Clustered breakdown times in an MgO tunnel-junction array

1. Premises

- Model array of magnetic tunnel junctions with MgO barriers, equal areas, the same constant voltage on each from t = 0.
- A junction fails when the first percolation path of defects bridges its barrier.
- The number of paths completed by time t is Poisson distributed with mean x w, where w = (t/τ)^β.
- x > 0 is the junction's relative density of paths. It differs from junction to junction and stays fixed in time.
- x follows a gamma distribution of unit mean and variance 1/a:
  g(x) = a^a x^(a−1) e^(−a x) / Γ(a).
  Small a means strong clustering: the paths gather in few junctions.
- F is the failed fraction, S = 1 − F the surviving fraction, ln the natural logarithm.

2. Breakdown-time distribution

A junction with given x survives if it has no path: probability e^(−x w). Average over x:

S = [a^a/Γ(a)] ∫₀^∞ x^(a−1) e^(−(a+w)x) dx = [a/(a+w)]^a

S(t) = [1 + (t/τ)^β / a]^(−a)

Three limits:
- Early, w → 0: F/w → 1. On a Weibull plot, ln(−ln S) against ln t, the slope is β v/[(1+v) ln(1+v)] with v = w/a. It tends to β.
- Late, w → ∞: S → a^a (t/τ)^(−aβ), a power law.
- a → ∞: S → e^(−w), the Weibull distribution.

Survivors: among junctions still intact at w, the density of x is proportional to x^(a−1) e^(−(a+w)x). This is a gamma distribution with mean

⟨x⟩ = a/(a+w) = −d(ln S)/dw.

Breakdown removes junctions of large x preferentially, so the mean x of the survivors falls.

Time to failed fraction F: put H = −ln(1−F) and solve for w.

w_F = a (e^(H/a) − 1),  t_F = τ w_F^(1/β)

3. Question

The reference array has assumed parameters a = 2, β = 1.5 and τ = 10⁶ s. Make one change at a time, each starting from the reference:

A. Clustering becomes stronger: a drops to an assumed 0.5, with τ and β kept.
B. The junction area is multiplied by 2. At given x the mean number of paths is proportional to area, and the larger junction draws x from the same distribution.
C. Junctions are grouped in blocks of 64, and a block fails at its first breakdown. At first all junctions of a block share one x; then each junction draws its own x independently. At given x values, junctions fail independently in both cases.
D. The shape parameter β drops to an assumed 1.2, with τ and a kept.

Does t_F rise or fall, and by what factor?

4. Reasoning first

A. Rise at every F between 0 and 1.
- At equal w > 0, a smaller a gives a smaller a/(a+w). The survivors are less endangered, so more of them remain.
- At w = 0 the mean x is 1 for any a. The relative shift therefore vanishes as F → 0.
- Late, the survival exponent aβ drops from 3.00 to 0.750. The slower power law stretches the last failures most strongly: the factor grows without bound as F → 1.

B. Fall, by the same factor at every F.
- The mean path count becomes k x w, with k the area factor. A given F is reached when k w equals the old w_F.
- Hence t_F is multiplied by k^(−1/β). The parameter a drops out.

C. Fall.
- The mean path count of a block of n junctions is n w X, where X is the average of its x values.
- Shared x: X has variance 1/a. Independent x: X is gamma distributed with unit mean and variance 1/(n a).
- The change therefore acts as a → n a at fixed mean path count. This is weaker clustering, the reverse of A.

D. The sign depends on F.
- w_F does not contain β. Lowering β raises the exponent 1/β in t_F/τ = w_F^(1/β).
- A number below 1 shrinks, a number above 1 grows. The pivot is w_F = 1, that is t = τ, at F* = 1 − (1 + 1/a)^(−a) = 0.556.
- Early failures come earlier and late failures come later.

5. Calculation

Reference times:
- F = 0.0001: t_F = 2150 s
- F = 0.5: t_F = 8.82 × 10⁵ s
- F = 0.99: t_F = 6.87 × 10⁶ s

Change A, stronger clustering. Insert the new a in w_F:
- F = 0.0001: relative rise 5.0 × 10⁻⁵
- F = 0.5: 1.31 × 10⁶ s, factor 1.49
- F = 0.99: 2.92 × 10⁸ s, factor 42.6

Check on the first line: for small H, w_F = H [1 + H/(2a) + …], and H → F. With a′ the new value, the relative rise is to leading order

(F/2β)(1/a′ − 1/a) = 5.0 × 10⁻⁵.

A test that stops at the first few failures per ten thousand thus hardly distinguishes these two values of a. The late failures do.

Change B, larger area. The factor is k^(−1/β) = 0.630 at all three fractions. The median falls to 5.56 × 10⁵ s.
At a fixed time the effect on survival is different. As t → ∞, the ratio of new to old survival tends to k^(−a) = 0.250, because S has a power-law tail.

Change C, independent x within the block. F now counts failed blocks.

Shared x: S = [1 + n w/a]^(−a), so w_F = (a/n)(e^(H/a) − 1).
Independent x: S = [1 + w/a]^(−n a), so w_F = a (e^(H/(n a)) − 1).

- F = 0.5: from 5.51 × 10⁴ s to 4.90 × 10⁴ s, factor 0.890
- F = 0.99: from 4.29 × 10⁵ s to 1.75 × 10⁵ s, factor 0.408

The late blocks lose most. With shared x some blocks consist entirely of junctions with small x; independent draws make such blocks rarer.

Change D, smaller β. The factor is w_F^(1/β′ − 1/β), with β′ the new value:
- F = 0.0001: factor 0.215
- F = 0.5: factor 0.969
- F = 0.99: factor 1.62

The first two fractions lie below F* and their times fall. The third lies above F* and its time rises.

Only the curve for D crosses the line of no change, at F*; A lies above this line, B and C below it. Each curve gives the factor by which one change multiplies t_F, as a function of the failed fraction F; for C, F counts blocks and the comparison is with shared x. The reference values a = 2 and β = 1.5 are kept except for a = 0.5 in A and β = 1.2 in D, with k = 2 in B and n = 64 in C.

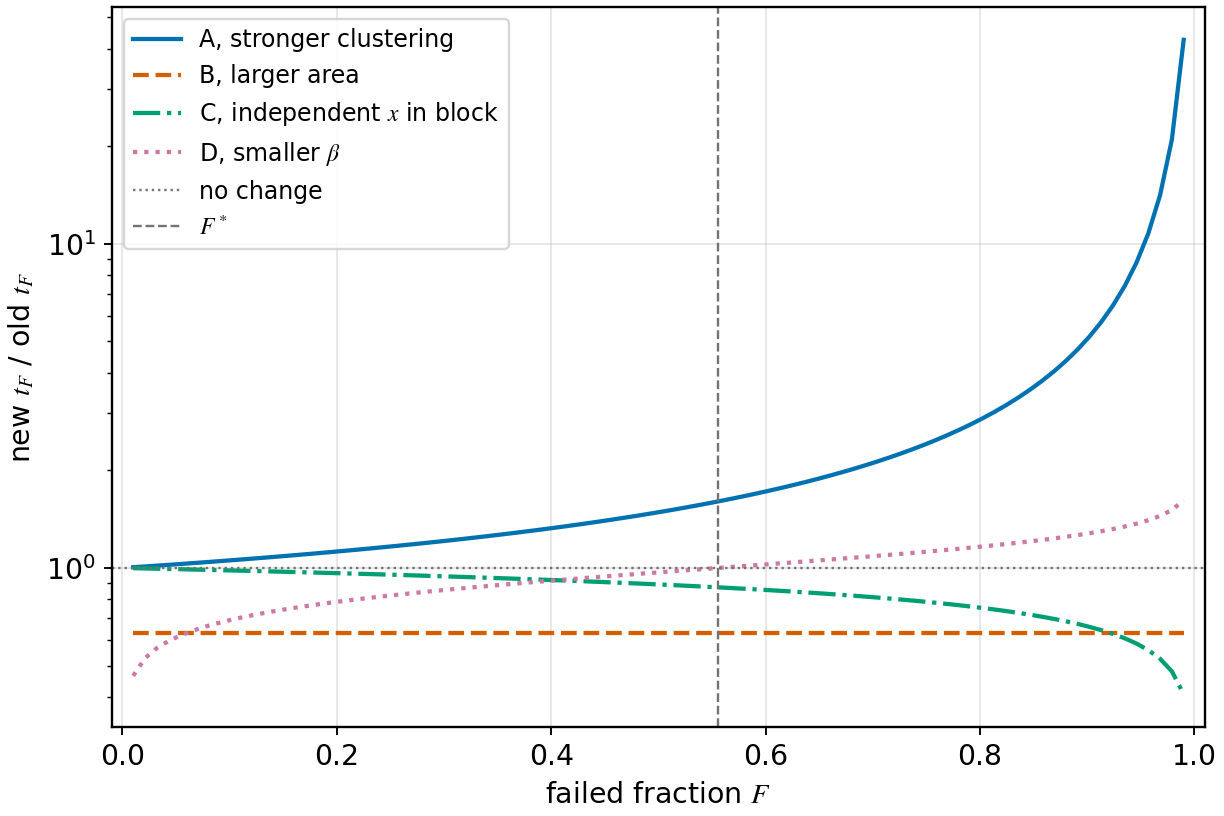

6. Answer

- A, stronger clustering at fixed mean: later failures, with a vanishing relative shift as F → 0 and a large one in the late tail.
- B, larger area with the same distribution of x: all failure times shortened by one common factor.
- C, independent instead of shared x: earlier first breakdown in a block.
- D, smaller β at fixed τ: failures spread out around t = τ.

These factors belong to the model array with the assumed parameters. The signs follow from the formulas for any positive a, β and τ, with k > 1 in B, n > 1 in C and F compared with F* in D.